Dear colleague,

Your tip charges and discharges a single electron trap on a gate oxide at two different biases. How do these two thresholds respond if you change the tip height, the reorganisation energy, the trap level or the temperature, one at a time?

\textbf{Model.} A metal tip stands in vacuum at height $z$ above an oxide film of thickness $d$ and relative permittivity $\epsilon_r$, which lies on a metal back electrode. One non-degenerate trap at the oxide surface exchanges electrons with the tip, and the film blocks exchange with the back electrode. The bias $V$ is the potential of the back electrode relative to the tip, counted from the bias at which gap and film are field-free, and $e>0$. In plane-parallel geometry, continuity of the displacement field puts the trap at the potential $\alpha V$ relative to the tip, with
\begin{equation}
\alpha=\frac{z}{z+d/\epsilon_r}.
\end{equation}
Moving an electron from the tip Fermi level to the trap therefore costs the free energy $\Delta G=\Delta G_0-e\alpha V$.

The surroundings respond linearly, with reorganisation energy $\lambda$, and equilibrate before each transfer. The tunnelling rate $\Gamma$ does not depend on energy. Tip levels are filled below the Fermi level ($\varepsilon<0$) and empty above it. Summing classical Marcus rates over the filled levels for charging ($+$), and over the empty ones for discharging ($-$), gives
\begin{equation}
\begin{aligned}
k_\pm&=\Gamma\int_0^\infty\frac{d\eta}{\sqrt{4\pi\lambda k_BT}}\,
\exp\left[-\frac{(\lambda\pm\Delta G+\eta)^2}{4\lambda k_BT}\right]\\
&=\frac{\Gamma}{2}\,\mathrm{erfc}\left[\frac{\lambda\pm\Delta G}{\sqrt{4\lambda k_BT}}\right],
\end{aligned}
\end{equation}
where $\eta=|\varepsilon|$. At fixed bias the mean waiting time is $1/k_+$ in the neutral state and $1/k_-$ in the charged state, so you can obtain both curves separately.

Each rate reaches $\Gamma/2$ where the argument of its erfc vanishes:
\begin{equation}
V_\pm=\frac{\Delta G_0\pm\lambda}{e\alpha},\qquad
D\equiv V_+-V_-=\frac{2\lambda}{e\alpha}.
\end{equation}
Differentiation gives
\begin{equation}
\frac{dk_\pm}{dV}=\pm\frac{\Gamma}{\sqrt{2\pi}\,\sigma_V}
\exp\left[-\frac{(V-V_\pm)^2}{2\sigma_V^2}\right],\qquad
\sigma_V=\frac{\sqrt{2\lambda k_BT}}{e\alpha}.
\end{equation}
The Gaussian has variance $2\lambda k_BT$ on the energy scale $e\alpha V$.

\textbf{Reasoning first.} In each case the other parameters of the model stay fixed.

\emph{Retract the tip.} The gap takes a larger share of the voltage, so $\alpha$ rises. Both thresholds move towards zero bias, and $V_+$, $V_-$, $D$ and $\sigma_V$ all shrink by the same factor. The change of $\Gamma$ with height rescales the rates but drops out of $k_\pm/\Gamma$.

\emph{Raise $\lambda$.} Both transfers need more driving energy. The thresholds move apart by equal amounts about the fixed centre $\Delta G_0/(e\alpha)$. The separation grows as $\lambda$, the width as $\sqrt{\lambda}$.

\emph{Lower the trap level $\Delta G_0$.} Charging becomes easier and discharging harder. Both thresholds move to lower $V$ by the same amount, with $D$ and $\sigma_V$ unchanged.

\emph{Cool the sample and tip.} The thresholds stay where they are and the steps sharpen. Classically $\sigma_V$ falls as $\sqrt{T}$, but zero-point motion sets a floor. To find it, let one mode of mass $M$, frequency $\omega$ and coordinate $q$ carry the whole of $\lambda$. At fixed $q$, measured from the initial equilibrium, the charging energy is $\lambda+\Delta G+cq$, with $\lambda=c^2/(2M\omega^2)$. By the Franck--Condon sum rules, the transition energies have the mean and variance of this gap. With $\langle q^2\rangle=(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$, the variance is
\begin{equation}
\sigma_E^2=c^2\langle q^2\rangle=\lambda\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
Discharging has the same variance. It tends to $2\lambda k_BT$ for $k_BT\gg\hbar\omega$ and to $\lambda\hbar\omega$ for $T\to0$. In the quantum case $k_\pm(V)$ rises or falls in steps, and $V_\pm$ and $\sigma_V=\sigma_E/(e\alpha)$ denote the centroid and standard deviation of $\pm dk_\pm/dV$. The centroids still differ by $2\lambda/(e\alpha)$.

\textbf{Now the calculation.} The assumed model parameters are $\lambda=0.5$ eV, $\Delta G_0=0.3$ eV, $d=10$ nm, $\epsilon_r=4$, $z=1$ nm and $\hbar\omega=10$ meV. They give $\alpha=0.286$. The starting temperature is 300 K. There the classical width is smaller than the quantum one by less than one per cent, so the first four rows use the classical formula and the last uses the quantum one. All entries are in volts.

\begin{center}
\begin{tabular}{lcccc}
Condition & $V_+$ & $V_-$ & $D$ & $\sigma_V$\\
\hline
Start & $2.80$ & $-0.70$ & $3.50$ & $0.563$\\
$z=1.2$ nm & $2.47$ & $-0.62$ & $3.08$ & $0.496$\\
$\lambda=0.6$ eV & $3.15$ & $-1.05$ & $4.20$ & $0.616$\\
$\Delta G_0=0.2$ eV & $2.45$ & $-1.05$ & $3.50$ & $0.563$\\
$T=30$ K & $2.80$ & $-0.70$ & $3.50$ & $0.253$
\end{tabular}
\end{center}

Retraction changes the separation by $-0.417$ V, and the larger $\lambda$ changes it by $0.700$ V. The charging threshold falls both on retraction and for the deeper trap, so it cannot tell these two changes apart. The discharging threshold can: it rises in the first case and falls in the second.

To separate retraction from a deeper trap, compare the two thresholds plotted against tip height for $\Delta G_0=0.3$ eV and $0.2$ eV, with $\lambda=0.5$ eV, $d=10$ nm and $\epsilon_r=4$ held fixed. Retraction follows each curve to the right, where $V_+$ and $V_-$ both approach zero bias. Deepening the trap moves you from the curves for $0.3$ eV down to those for $0.2$ eV, so that both thresholds fall.

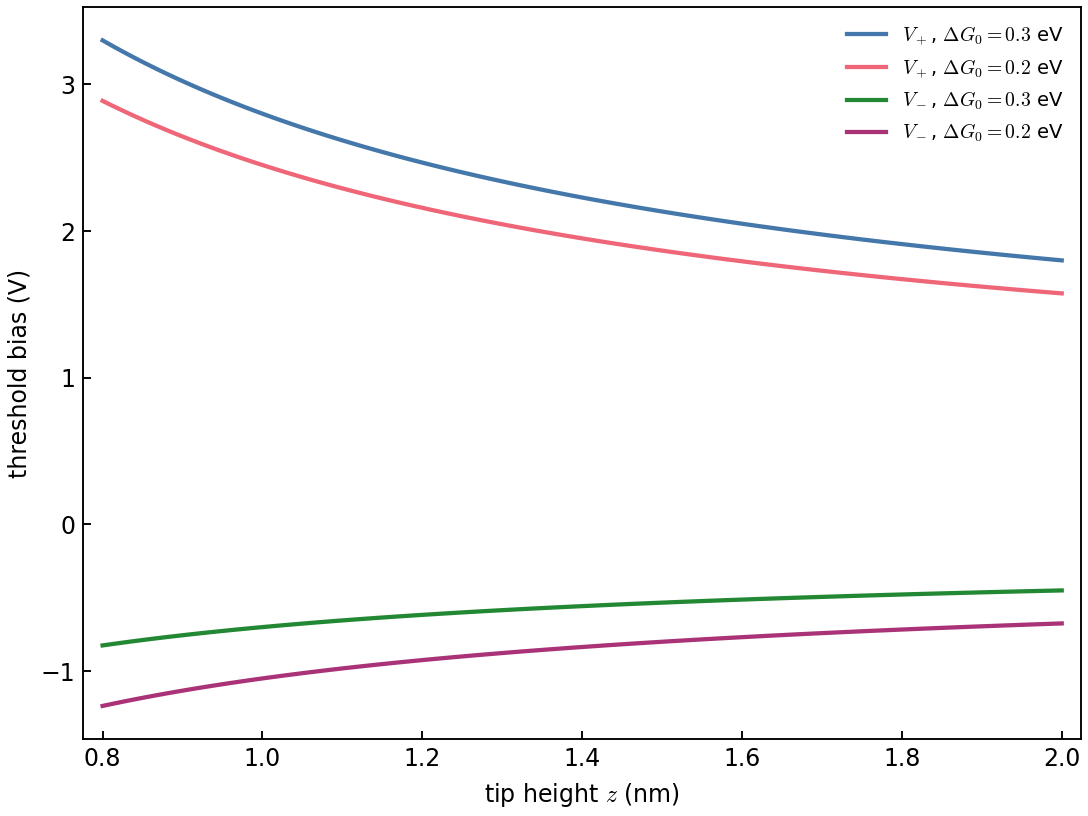

Cooling multiplies the width by 0.449, whereas the classical law would give 0.316. The zero-temperature floor is 0.247 V.

\textbf{The tip edge.} Suppose the tip has a thermal Fermi edge at temperature $T$ instead of a sharp one. Because $f(\varepsilon)+f(-\varepsilon)=1$, the half-rate points do not move. The derivative of the rate is convolved with $-df/d\varepsilon$, whose variance is $\pi^2(k_BT)^2/3$. The classical width is therefore multiplied by
\begin{equation}
\sqrt{1+\frac{\pi^2k_BT}{6\lambda}},
\end{equation}
which is 1.04 at 300 K.

\textbf{Reading your data backwards.} A larger separation can mean a larger $\lambda$ or a smaller $\alpha$. The width resolves the ambiguity. For a sharp edge and classical motion, eliminating one unknown at a time gives
\begin{equation}
\lambda=\frac{k_BT\,D^2}{2\sigma_V^2},\qquad
e\alpha=\frac{k_BT\,D}{\sigma_V^2}.
\end{equation}
Retraction leaves $D/\sigma_V$ unchanged, while a larger $\lambda$ raises it. If you applied this classical formula for $\lambda$ to the row at 30 K, you would obtain 0.248 eV instead of 0.5 eV. There, replace $k_BT$ by $(\hbar\omega/2)\coth(\hbar\omega/2k_BT)$, or determine $\alpha$ independently and use $\lambda=e\alpha D/2$, which does not involve the width.